# Chlorine removal by hydrogen on InP (001): a three-state site

## Premises and conventions

- Independent, identical surface sites at fixed temperature. Each $x_i$ is a partial pressure divided by 1 bar; the solid has unit activity.
- One state for each term of the denominator in the rate law below: empty (0), P adsorbed (1), InCl on that P (2). Coverages: $\theta_0+\theta_1+\theta_2=1$.
- Atomic P and atomic H in the gas are in equilibrium with P$_4$ and H$_2$, so their activities scale as $x_{P_4}^{1/4}$ and $x_{H_2}^{1/2}$.
- Removing Cl completes one InP unit and leaves an equivalent empty site:

$$0\rightleftharpoons1\rightleftharpoons2\rightleftharpoons0+\mathrm{InP(s)}$$

Adsorption constants enter through

$$a=K_1x_{P_4}^{1/4},\qquad g=K_2x_{InCl}.$$

| Step | Forward frequency | Reverse frequency |
|---|---|---|
| P adsorption | $\lambda a$ | $\lambda$ |
| InCl adsorption | $\lambda g$ | $\lambda$ |
| Cl removal, PInCl + H → InP + HCl | $f=k\,x_{H_2}^{1/2}$ | $b=k'x_{HCl}$ |

The model gives both desorption steps the same frequency $\lambda$. The equilibrium constant for H$_2$ dissociation is absorbed in $k$.

Adding the steps, with ½ H$_2$ → H, gives

$$\tfrac14\mathrm{P_4}+\mathrm{InCl}+\tfrac12\mathrm{H_2}\rightleftharpoons\mathrm{InP(s)}+\mathrm{HCl}.$$

Its equilibrium constant and saturation ratio are

$$K=\frac{K_1K_2k}{k'},\qquad S=K\frac{x_{P_4}^{1/4}x_{InCl}x_{H_2}^{1/2}}{x_{HCl}}=\frac{agf}{b}.$$

$S$ refers to one InP unit. Writing the reaction for one whole P$_4$ would give $S^4$.

## General statement

For pre-equilibrated adsorption, $\theta_1=a\theta_0$ and $\theta_2=g\theta_1$. With $Z=1+a+ag$, normalisation gives $\theta_0=1/Z$ and $\theta_2=ag/Z$. The net rate per site, $R=f\theta_2-b\theta_0$, is then

$$\boxed{R=k\sqrt{x_{H_2}}\;\frac{ag}{1+a+ag}\left(1-\frac1S\right)}$$

## Closed solution at finite $\lambda$

In steady state the same net flux $J$ crosses each link:

$$J=\lambda(a\theta_0-\theta_1)=\lambda(g\theta_1-\theta_2)=f\theta_2-b\theta_0.$$

The first two equalities give

$$\theta_1=a\theta_0-\frac J\lambda,\qquad \theta_2=ag\,\theta_0-(1+g)\frac J\lambda.$$

Normalisation gives

$$Z\theta_0=1+(2+g)\frac J\lambda.$$

Insert these in the third expression for $J$ and multiply by $\lambda Z$:

$$J\left[\lambda Z+fZ(1+g)-(agf-b)(2+g)\right]=\lambda(agf-b).$$

Since $Z(1+g)-ag(2+g)=1+a+g$,

$$J=\frac{\lambda(agf-b)}{\lambda Z+f(1+a+g)+b(2+g)}.$$

Because $R=(agf-b)/Z$, this is

$$J=\frac{R}{1+\lambda_c/\lambda},\qquad \lambda_c=\frac{f(1+a+g)+b(2+g)}{Z}.$$

Consequences:

- $\lambda\to\infty$ at fixed $a,g,f,b$: $J\to R$. The three-state site reproduces the rate law.
- Finite $\lambda$: $J$ has the sign of $R$ and a smaller magnitude when $S\neq1$.
- $S=1$: $J=R=0$ for every $\lambda>0$. Adsorption kinetics do not move the equilibrium point.

## Numbers

Gas: $x_{P_4}=$ 10⁻⁴, $x_{InCl}=$ 10⁻³, $x_{H_2}=$ 0.64, $x_{HCl}=$ 2 × 10⁻³.

Assumed model parameters: $K_1=$ 20, $K_2=$ 500, $k=$ 10 s$^{-1}$, $k'=$ 1000 s$^{-1}$. The rates below therefore belong to the model.

1. Adsorption: $a=$ 2, $g=$ 0.500, $Z=$ 4.
2. Cl exchange: $f=$ 8 s$^{-1}$, $b=$ 2 s$^{-1}$.
3. Saturation: $K=$ 100, $S=$ 4.
4. Rate law: $R=$ 1.50 InP units per site per second.
5. Crossover: $\lambda_c=$ 8.25 s$^{-1}$.

Three assumed values of $\lambda$ compare the finite-rate solution with the law:

| $\lambda$ / s$^{-1}$ | $\theta_0$ | $\theta_1$ | $\theta_2$ | $J$ / s$^{-1}$ | $J/R$ |
|---|---|---|---|---|---|
| 10 | 0.301 | 0.521 | 0.178 | 0.822 | 0.548 |
| 100 | 0.259 | 0.503 | 0.238 | 1.39 | 0.924 |
| 1000 | 0.251 | 0.500 | 0.249 | 1.49 | 0.992 |
| ∞ (law) | 0.250 | 0.500 | 0.250 | 1.50 | 1 |

With the other pressures fixed, growth stops at

$$x_{HCl}^{eq}=K\,x_{P_4}^{1/4}x_{InCl}x_{H_2}^{1/2},$$

which is 0.00800 here, for each row of the table. Above this value both $J$ and $R$ are negative: HCl etches InP.

$x_{HCl}$ is varied in the plot of the net rate per site, with $x_{P_4}=$ 10⁻⁴, $x_{InCl}=$ 10⁻³, $x_{H_2}=$ 0.64 and the model parameters $K_1$, $K_2$, $k$ and $k'$ held at the values above. The curves for $\lambda=$ 10 s$^{-1}$, $\lambda=$ 100 s$^{-1}$ and the rate law all pass through zero at the same $x_{HCl}^{eq}$. On either side of this point, the smaller $\lambda$ gives the slower growth or etching.

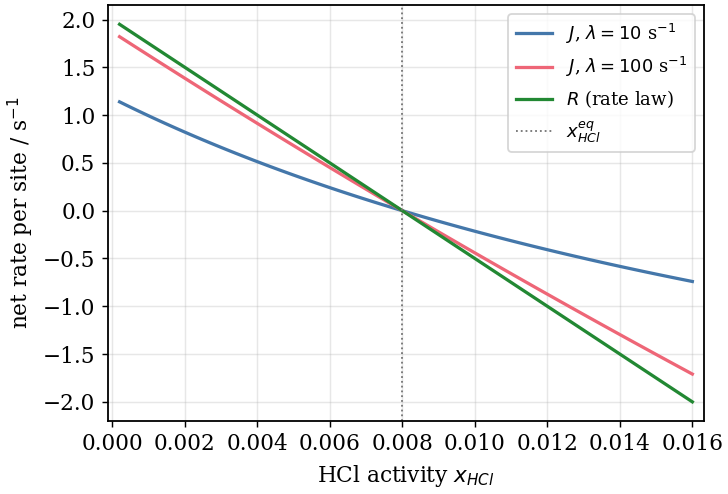

